First-order scattering into resist from the line-like roughness of a polished metal

Problem

A polished copper level under KrF resist is represented by a model: a metal fills z < h(x) and resist fills z > h(x). Both half-spaces are homogeneous, isotropic and non-magnetic. The relief h does not depend on y. An s wave (electric field along y) arrives from the resist. The optical constants and relief parameters are assumed, so all results belong to the model.

Data:
• vacuum wavelength λ = 248 nm
• resist, lossless: assumed index n₁ = 1.75
• metal: assumed complex index N₂ = 1.2 + 1.8 i
• periodic grooves h = h₀ cos Kx, K = 2π/Λ: assumed h₀ = 2 nm and Λ = 300 nm
• random roughness, stationary with zero mean and covariance ⟨h(x)h(x+ξ)⟩ = σ² exp(−ξ²/ℓ²): assumed σ = 1 nm and ℓ = 50 nm

(a) Derive the amplitude scattered into the resist to first order in h, for any angle of incidence.

Take normal incidence for the rest.

(b) For the grooves, find the direction of the first diffraction orders and the fraction of the incident power in each.

(c) Find the relative lateral modulation of |E|² at the height z = 40 nm above the mean surface. Which h₀ limits it to 2 %?

(d) For the random roughness, find the fraction of the incident power scattered diffusely into the resist, and the share of it that a flat resist–air surface would reflect totally.

Solution

Conventions and premises

The time factor is exp(−iωt), and z points from the metal into the resist. Put κ = 2π/λ, ε₁ = n₁², ε₂ = N₂². In medium j the field E = E_y obeys

∂²E/∂x² + ∂²E/∂z² + εⱼκ²E = 0.

A wave of lateral wavenumber k has the vertical wavenumber

qⱼ(k) = √(εⱼκ² − k²), with Re qⱼ ≥ 0 and Im qⱼ ≥ 0.

Hence q₂² − q₁² = (ε₂ − ε₁)κ², independent of k. The Fourier transform of the relief is

H(Q) = ∫ h(x) exp(−iQx) dx.

The relief is taken to be smooth and shallow: |qⱼh| ≪ 1 for the wavenumbers involved, and |dh/dx| ≪ 1. The field of each medium is continued to z = 0 and expanded in powers of h. The incident amplitude is 1, and no wave returns from the top of the resist.

(a) Scattered amplitude

The tangential electric and magnetic fields are continuous. For s waves in non-magnetic media this makes E and its normal derivative continuous.

Let F be the resist field minus the metal field. F vanishes along the interface, so its tangential derivative vanishes there, as does its normal derivative. The whole gradient is then zero, and the conditions become

F = 0 and ∂F/∂z = 0 at z = h(x). (1)

Order zero. For incident lateral wavenumber k₀ the fields are

resist: exp(ik₀x) [exp(−iq₁z) + r exp(iq₁z)],
metal: t exp(ik₀x) exp(−iq₂z),

with q₁ and q₂ taken at k₀. Conditions (1) at z = 0 give 1 + r = t and q₁(1 − r) = q₂t, so

r = (q₁ − q₂)/(q₁ + q₂), t(k₀) = 2q₁/(q₁ + q₂). (2)

The difference F₀ of these fields and its first z derivative vanish at z = 0. Its second derivative there is

∂²F₀/∂z² = (q₂² − q₁²) t(k₀) exp(ik₀x).

Order one. The corrections travel or decay away from the interface:

resist: E_s = ∫ A(k) exp[ikx + iq₁(k)z] dk/2π,
metal: ∫ B(k) exp[ikx − iq₂(k)z] dk/2π.

Call their difference F₁. Expand (1) about z = 0 and collect the terms linear in h:

F₁ + h ∂F₀/∂z = 0,
∂F₁/∂z + h ∂²F₀/∂z² = 0.

The first equation gives F₁ = 0 at z = 0, so B = A. The Fourier transform of the second is

i[q₁(k) + q₂(k)] A(k) = −(q₂² − q₁²) t(k₀) H(k − k₀).

Therefore

A(k) = i (q₂² − q₁²) H(k − k₀) t(k₀)/[q₁(k) + q₂(k)]. (3)

Since q₂² − q₁² may be evaluated at k, this reduces to

A(k) = i [q₂(k) − q₁(k)] t(k₀) H(k − k₀). (4)

H has the unit nm² and q the unit nm⁻¹. Thus A is in nm and E_s is a pure number. Each Fourier component Q of the relief feeds the wave with k = k₀ + Q.

Check. A constant h = d raises the flat interface by d and turns r into r exp(−2iq₁d). The first-order change is −2iq₁rd. Equation (4) with H(Q) = 2πd δ(Q) gives i(q₂ − q₁)td. The two agree, because by (2)

(q₂ − q₁)t = −2q₁r at k = k₀. (5)

(b) Periodic grooves

At normal incidence k₀ = 0, and

κ = 0.0253 nm⁻¹,
β ≡ q₁(0) = n₁κ = 0.0443 nm⁻¹,
r = (n₁ − N₂)/(n₁ + N₂) = −0.135 − 0.528 i, |r|² = 0.297,
t = 1 + r = 0.865 − 0.528 i, |t|² = 1.03.

The grooves have H(Q) = πh₀[δ(Q − K) + δ(Q + K)]. As qⱼ is even in k, (4) gives two orders of equal amplitude a:

E_s = 2a cos(Kx) exp[iq₁(K)z], a = i [q₂(K) − q₁(K)] t h₀/2. (6)

They propagate if K < β, that is, if Λ > λ/n₁ = 142 nm. The given period meets this condition. The numbers are

K = 0.0209 nm⁻¹,
q₁(K) = 0.0391 nm⁻¹,
q₂(K) = (0.0283 + 0.0490 i) nm⁻¹,
a = −0.0480 + 0.0165 i, |a| = 0.0508.

The expansion parameters are |q₂(K)|h₀ = 0.11 and Kh₀ = 0.042. The orders leave at the angles ±θ₁ from the normal, with

θ₁ = arcsin(K/β) = 28.2°.

The time-averaged vertical energy flux is Im(E* ∂E/∂z)/(2ωμ₀). A plane wave in the resist therefore carries a flux proportional to Re q₁ times its squared amplitude. Cross terms between different k vanish in the average over x. Each order takes the fraction

η = |a|² q₁(K)/β = 0.227 %

of the incident power.

(c) Modulation in the resist

The flat interface produces the standing wave E₀(z) = exp(−iβz) + r exp(iβz). Add (6) and keep the terms of |E₀ + E_s|² up to first order in h₀:

|E|² = |E₀|² [1 + m(z) cos Kx],

m(z) = 4 Re{E₀* a exp[iq₁(K)z]}/|E₀|². (7)

At z = 40 nm:

βz = 1.77 rad, q₁(K)z = 1.56 rad,
E₀ = 0.343 − 1.01 i, |E₀|² = 1.13,
Re{E₀* a exp[iq₁(K)z]} = 0.0424.

Hence m = 15.0 %.

The modulation is an interference term, linear in h₀, whereas η is quadratic in h₀. Here m is more than ten times the power fraction of both orders together, 2η = 0.454 %.

By linearity, the limit of 2 % at this height is reached at

h₀ = 2 nm × (2 %)/(15.0 %) = 0.267 nm.

(d) Random roughness

Stationarity gives ⟨H(Q)H*(Q′)⟩ = 2π δ(Q − Q′) W(Q), where the spectrum W is the Fourier transform of the covariance:

W(Q) = √π σ²ℓ exp(−Q²ℓ²/4), ∫ W(Q) dQ/2π = σ².

Here W(0) = 88.6 nm³ and βℓ = 2.22. The expansion parameters are |q₂(0)|σ = 0.055 and the rms slope √2 σ/ℓ = 0.028.

Because ⟨h⟩ = 0, the mean of E_s is zero, and its interference with E₀ drops out of the mean flux. Waves with |k| > β have imaginary q₁ and carry no vertical flux. Insert (4) into the flux of E_s, average, and divide by the incident flux. The diffuse fraction, to order σ², is

P = (|t|²/β) ∫ q₁(k) |q₂(k) − q₁(k)|² W(k) dk/2π, over −β < k < β. (8)

Substitute k = β sin θ, so that q₁ = β cos θ and dk = β cos θ dθ:

dP/dθ = (β|t|²/2π) cos²θ |q₂(β sin θ) − β cos θ|² W(β sin θ). (9)

The units are nm⁻¹ × nm⁻² × nm³, a pure number per radian. The distribution is even in θ, with the values

θ = 0: 0.00146 rad⁻¹
θ = π/6: 9.00 × 10⁻⁴ rad⁻¹
θ = π/4: 4.94 × 10⁻⁴ rad⁻¹
θ = π/3: 2.06 × 10⁻⁴ rad⁻¹

Numerical integration of (9) from −π/2 to π/2 gives

P = 0.192 %.

Check. For ℓ → ∞ at fixed σ, W(k)/2π tends to σ²δ(k). Equations (8) and (5) then give

P∞ = σ² |q₂(0) − β|² |t|² = (2βσ)² |r|² = 0.233 %.

This is the flat reflectance times the variance of the round-trip phase 2βh. At the given ℓ the ratio is P/P∞ = 0.824.

In air, taken with index 1, a wave with |k| > κ is evanescent. A flat resist–air surface would therefore reflect totally the waves with |θ| > θ_c, where

θ_c = arcsin(1/n₁) = 34.8°.

Integration of (9) over θ_c < |θ| < π/2 gives 0.0469 % of the incident power, which is 24.4 % of the diffusely scattered light.

The plot below shows the distribution (9) at σ = 1 nm for the given ℓ = 50 nm and for half and twice that length. The wings beyond the marked angles ±θ_c are the light that a flat resist–air surface would reflect totally. A longer ℓ raises the peak at θ = 0 in proportion to ℓ and narrows the distribution, so a smaller share of the scattered power lies in these wings.

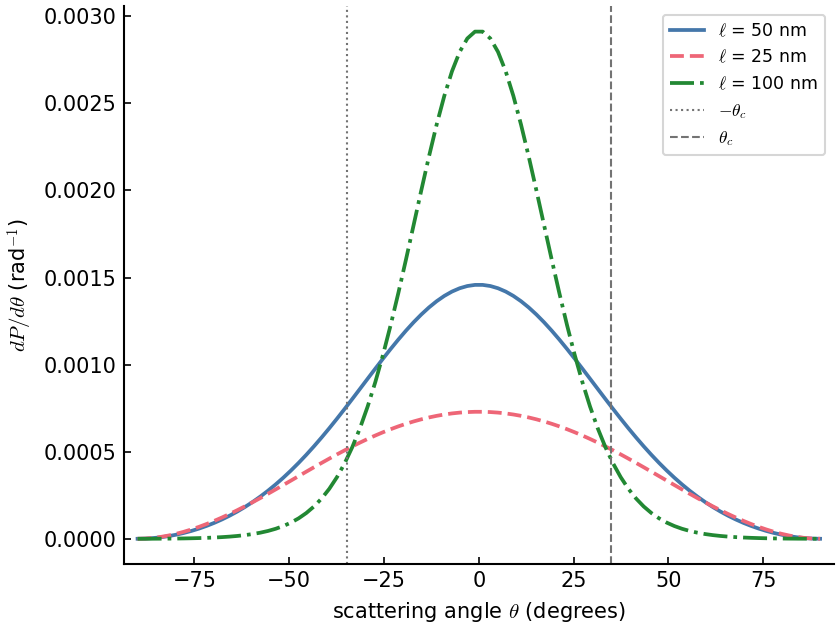

